# Copper silicide colonies at 300 °C: how the Ham growth law responds to a change

## 1. Model and conventions

Model system: silicon supersaturated with copper, held at 300 °C. The copper collects in silicide colonies, each approximated as a sphere.

**Symbols**

- $N$: colonies per volume, fixed during the hold.
- $r(t)$: colony radius; $R$: its final value.
- $D$: diffusivity of dissolved copper.
- $C(t)$: mean dissolved concentration, in atoms per volume; $C_{eq}$: its equilibrium value beside the silicide.
- $\Delta C = C(0)-C_{eq}$: initial excess.
- $\Omega$: colony volume per copper atom, enclosed silicon included.
- $w$: precipitated fraction of the excess, so $C-C_{eq}=\Delta C\,(1-w)$.
- $\varphi=\Omega\,\Delta C$: final volume fraction of colonies.
- $b=(3/4\pi N)^{1/3}$: radius of the sphere of crystal that belongs to one colony.

**Premises**

- Capture is limited by diffusion. Each colony surface sits at $C_{eq}$, whatever its radius.
- All colonies start together, at negligible size, and are equal.
- The colonies are the sole sinks.
- $\Omega C_{eq}\ll1$ and $\varphi^{1/3}\ll 1$. The concentration profile around a colony is then taken as stationary at each moment, with far value $C$.

**Data of the model**

| Quantity | Value | Status |
|---|---|---|
| $\Delta C$ | 10¹⁴ cm⁻³ | given |
| $D$ at 300 °C | 10⁻⁵ cm²/s | assumed |
| $\Omega$ | 0.05 nm³ | assumed |
| $N$ | 10⁸ cm⁻³ | assumed |
| Short hold | 2 s | given |
| Long hold | 20 s | given |

All numerical results below belong to this model.

## 2. The growth law

**Step 1: inflow.** The stationary profile at distance $\rho$ from the colony centre is

$$c(\rho)=C-(C-C_{eq})\,\frac{r}{\rho}.$$

It satisfies the spherical diffusion equation without a time term, equals $C_{eq}$ at $\rho=r$ and tends to $C$ far away. The inflow is the area times $D\,dc/d\rho$ at the surface:

$$J=4\pi r D\,(C-C_{eq}).$$

**Step 2: radius.** Each captured atom adds the volume $\Omega$, so $4\pi r^2\,dr/dt=\Omega J$ and

$$r\,\frac{dr}{dt}=D\,\Omega\,\Delta C\,(1-w).$$

**Step 3: copper balance.** The colonies hold the precipitated copper:

$$\frac{4\pi}{3}N r^3=\Omega\,\Delta C\,w .$$

Setting $w=1$ gives the final radius, and dividing gives the fraction:

$$R=\left(\frac{3\,\Omega\,\Delta C}{4\pi N}\right)^{1/3}=b\,\varphi^{1/3},\qquad w=\left(\frac rR\right)^3 .$$

**Step 4: fraction.** From $dw/dt=(3r^2/R^3)\,dr/dt$ and step 2,

$$\boxed{\frac{dw}{dt}=\frac{3D\,\Omega\,\Delta C}{R^2}\,w^{1/3}(1-w)}$$

**Early times.** With $1-w\approx1$, step 2 integrates to $r^2=2D\Omega\,\Delta C\,t$. Hence

$$w\approx\left(\frac{2D\,\Omega\,\Delta C\,t}{R^2}\right)^{3/2}.$$

The equation for $w$ also admits $w=0$ at all times. Negligible starting size means the limit of a small positive radius, and this limit selects the growing solution.

**All times.** Define the time scale and the relative radius

$$\tau=\frac{R^2}{D\,\Omega\,\Delta C},\qquad u=\frac rR=w^{1/3}.$$

Then $du/dt=(1-u^3)/(u\tau)$, and integration from $u=0$ gives $t=\tau\,G(u)$ with

$$G(u)=\int_0^u\frac{x\,dx}{1-x^3}=\frac16\ln\frac{1+u+u^2}{(1-u)^2}-\frac1{\sqrt3}\left[\arctan\frac{2u+1}{\sqrt3}-\frac\pi6\right].$$

**Reference case.**

- Final radius: $R$ = 22.9 nm.
- Time scale: $\tau$ = 104 s.
- Half-time, from $w=1/2$: $t_{1/2}=\tau\,G(2^{-1/3})$ = 42.8 s.
- Precipitated after 2 s: 0.746 %.
- Precipitated after 20 s: 20.7 %.
- Premise check: $\varphi^{1/3}$ = 0.00171.

## 3. The question

One condition of the reference case is changed at a time. What happens to the half-time, and to the precipitated fraction after a fixed hold?

1. Colony density $N$ rises by a factor of 8.
2. Initial excess $\Delta C$ doubles.
3. Colonies become looser: $\Omega$ doubles.
4. Hold temperature rises from 300 °C to 500 °C.
5. Colonies start from seeds with 0.2 of the final radius instead of negligible size.

## 4. Tools for the prediction

**The trap.** The growth law contains $R$, and $R$ itself depends on $N$, $\Omega$ and $\Delta C$. Holding $R$ fixed while $\Delta C$ doubles would require twice as many colonies, which is a second change. So eliminate $R$ first:

$$\tau=\frac{b^2}{D\,\varphi^{1/3}}\;\propto\; D^{-1}\,N^{-2/3}\,(\Omega\,\Delta C)^{-1/3}.$$

**Rule A: time to a given fraction.** Since $t=\tau G(u)$, the time to any fixed $w$ scales as $\tau$. This covers changes 1 to 4.

**Rule B: early fraction at fixed time.** From $w\approx(2t/\tau)^{3/2}$,

$$w\propto D^{3/2}\,N\,(\Omega\,\Delta C)^{1/2}\,t^{3/2}.$$

**Rule C: later fraction at fixed time.** The logarithmic slope is

$$S=\frac{d\ln w}{d\ln t}=\frac{3\,G(u)\,(1-u^3)}{u^2}.$$

For $0<x<u$ we have $1-x^3>1-u^3$, so $G(u)<u^2/[2(1-u^3)]$ and $S<3/2$. If $\tau$ shrinks by a factor $\lambda>1$, the fraction at fixed time therefore grows by less than $\lambda^{3/2}$. Rule B gives the upper bound of the response.

**Amount versus fraction.** The precipitated copper per volume is $A=w\,\Delta C$. When $\Delta C$ changes, $A$ and $w$ respond differently.

## 5. Prediction by reasoning

**Change 1: more colonies.** While the excess is barely depleted, each colony grows as $r^2=2D\Omega\,\Delta C\,t$, unaware of the others. Eight times as many colonies collect eight times as much copper. Later they share the same supply, so each ends with half the radius. Prediction:

- half-time falls to 1/4;
- early fraction rises by 8, later fraction by less.

**Change 2: more copper.** Each colony receives twice the inflow at equal radius, but must also store twice the copper. These two effects cancel in the fraction. What remains is that a larger sphere captures more, because $J\propto r$. At equal $w$ the radius is larger by $2^{1/3}$. Prediction:

- half-time falls by the factor $2^{1/3}$, not by 2;
- early fraction rises by $\sqrt2$;
- early amount rises by $2\sqrt2$.

**Change 3: looser colonies.** The copper to be stored is unchanged, but a given copper content now fills twice the volume. At equal $w$ the radius is again larger by $2^{1/3}$. Prediction:

- half-time and fraction respond as in change 2;
- early amount rises by $\sqrt2$, since $\Delta C$ is unchanged.

The $R^2$ in the denominator of the growth law might suggest slower growth. The factor $\Omega$ in the numerator outweighs it: $\Omega/R^2\propto\Omega^{1/3}$.

**Change 4: hotter hold.** Two effects oppose each other. Copper moves faster, and more of it stays dissolved at equilibrium. The model uses

$$D\propto e^{-E_m/k_BT},\qquad C_{eq}\propto e^{-H_s/k_BT},$$

with an assumed migration barrier $E_m$ = 0.2 eV, an assumed solution enthalpy $H_s$ = 1.5 eV and an assumed $C_{eq}$ = 10¹⁰ cm⁻³ at 300 °C. Total copper, $N$ and $\Omega$ are held fixed.

Rule B gives the early amount:

$$A=w\,\Delta C\propto (D\,\Delta C)^{3/2}.$$

The final amount is $\Delta C$ itself. So if $D\,\Delta C$ rises while $\Delta C$ falls, the hotter hold precipitates more copper at first and less in the end. The sign of the effect on $A$ depends on the time of reading.

**Change 5: seeds.** Let $\Delta C$ and $w$ now include the copper already in the seeds. $R$ and $\tau$ then keep their values, and the seeds provide a head start on the same growth curve. With $u_0=r_0/R$, the early law puts it at

$$t_0\approx\frac{r_0^2}{2D\,\Omega\,\Delta C}=\frac{u_0^2}{2}\,\tau .$$

This is 2.09 s. Prediction:

- half-time falls by about this amount, a share of 4.88 %;
- the fraction after the short hold rises strongly, because the head start is comparable with the hold itself.

## 6. Calculation

Changes 1 to 4: recompute $R$ and $\tau$ from the changed data, then solve $G(u)=t/\tau$ for $u$ and take $w=u^3$.

**Change 1.**

- $R$ falls to 11.4 nm and $\tau$ to 26.1 s.
- Half-time: 10.7 s, a ratio of 0.250 to the reference.
- Fraction after 2 s: up by a factor of 7.75.
- Fraction after 20 s: up by a factor of 3.89.

Both factors lie below the bound of 8, and the later one lies further below.

**Change 2.**

- $R$ rises to 28.8 nm, yet $\tau$ falls to 82.9 s.
- Half-time: 34.0 s, a ratio of 0.794.
- Fraction after 2 s: up by 1.41; bound $\sqrt2$ = 1.41.
- Amount after 2 s: up by 2.82; bound $2\sqrt2$ = 2.83.

**Change 3.** $\Omega$ and $\Delta C$ enter $R$ and $\tau$ through their product, so the values of $R$, $\tau$ and $w$ are those of change 2. The amount after 2 s rises by 1.41.

**Change 4.**

- $D$ rises by a factor of 2.85.
- $C_{eq}$ rises to 2.58 × 10¹³ cm⁻³, and $\Delta C$ falls to 0.742 of its reference value.
- The product $D\,\Delta C$ rises by 2.11: more precipitated copper at first.
- Half-time: 16.6 s, a ratio of 0.388.
- Amount after 2 s: up by 3.03; the early law gives 3.08.
- Final amount: down to 0.742 of the reference.

The two amounts must cross. Let $u_h$ be the relative radius in the hot hold at the crossing and $q$ the ratio of hot to reference excess. Equal amounts mean that the reference has relative radius $q^{1/3}u_h$. Equal times then require

$$\tau_h\,G(u_h)=\tau\,G(q^{1/3}u_h).$$

The root gives a crossing at 68.2 s. The reading after 20 s comes before it, and the hotter hold still leads there by a factor of 2.13.

When does the hotter hold lose its lead? The plot shows the precipitated amount $A$ against hold time at 300 °C and 500 °C, as a percentage of the reference excess, with total copper, $N$ and $\Omega$ held fixed. The hotter hold rises faster but levels off near 74.2 %, and the reference overtakes it at 68.2 s.

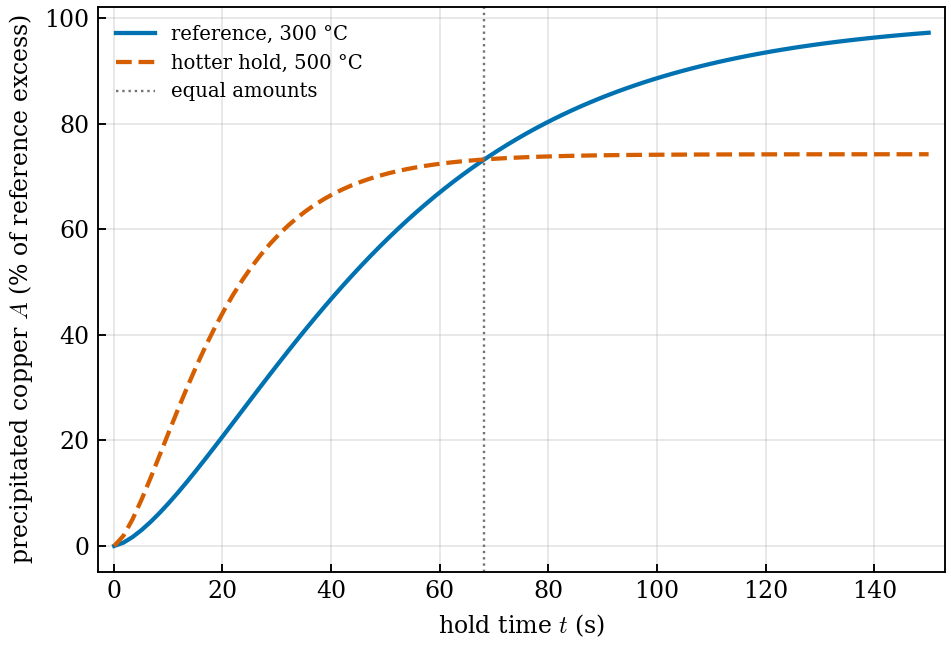

**Change 5.** The growth curve now starts at $u_0$:

$$t=\tau\,[G(u)-G(u_0)].$$

- Head start: $\tau G(u_0)$ = 2.10 s.
- Half-time: 40.7 s, a ratio of 0.951.
- Fraction after 2 s: 2.17 %, of which 0.800 % was in the seeds at the start.
- Newly precipitated in 2 s: 1.37 %, against 0.746 % without seeds.

The seeds add more than their own content: a larger sphere also captures faster.

## 7. Results side by side

| Case | $R$ (nm) | $t_{1/2}$ (s) | $w$ after 2 s (%) | $w$ after 20 s (%) |
|---|---|---|---|---|
| Reference | 22.9 | 42.8 | 0.746 | 20.7 |
| 1: $N$ × 8 | 11.4 | 10.7 | 5.78 | 80.3 |
| 2: $\Delta C$ × 2 | 28.8 | 34.0 | 1.05 | 27.7 |
| 3: $\Omega$ × 2 | 28.8 | 34.0 | 1.05 | 27.7 |
| 4: 500 °C | 20.7 | 16.6 | 3.05 | 59.4 |
| 5: seeds | 22.9 | 40.7 | 2.17 | 23.5 |

In row 4, $w$ refers to the smaller excess of the hotter hold.

**Ranking the levers.** To halve the half-time by one change alone, the scaling of $\tau$ requires

- $D$ × 2, or
- $N$ × $2^{3/2}$, or
- $\Delta C$ × 8, or
- $\Omega$ × 8.

**Small changes near half precipitation.** At $w=1/2$ the slope is $S$ = 0.975, compared with 3/2 at the start. At fixed time, a small relative change in $D$, $N$ or $\Delta C$ changes $w$ by this slope times 1, 2/3 or 1/3 of the relative change:

| Raised by 1 % | Relative rise of $w$ at $w=1/2$ (%) | Early rise (%) |
|---|---|---|
| $D$ | 0.975 | 3/2 |
| $N$ | 0.650 | 1 |
| $\Delta C$ | 0.325 | 1/2 |

The order of the levers stays the same throughout growth, because all three share the factor $S$. Their strength fades as the excess is used up: for $u\to1$, $G$ grows as $-\tfrac13\ln(1-u)$, so $G(u)(1-u^3)\to0$ and $S\to0$.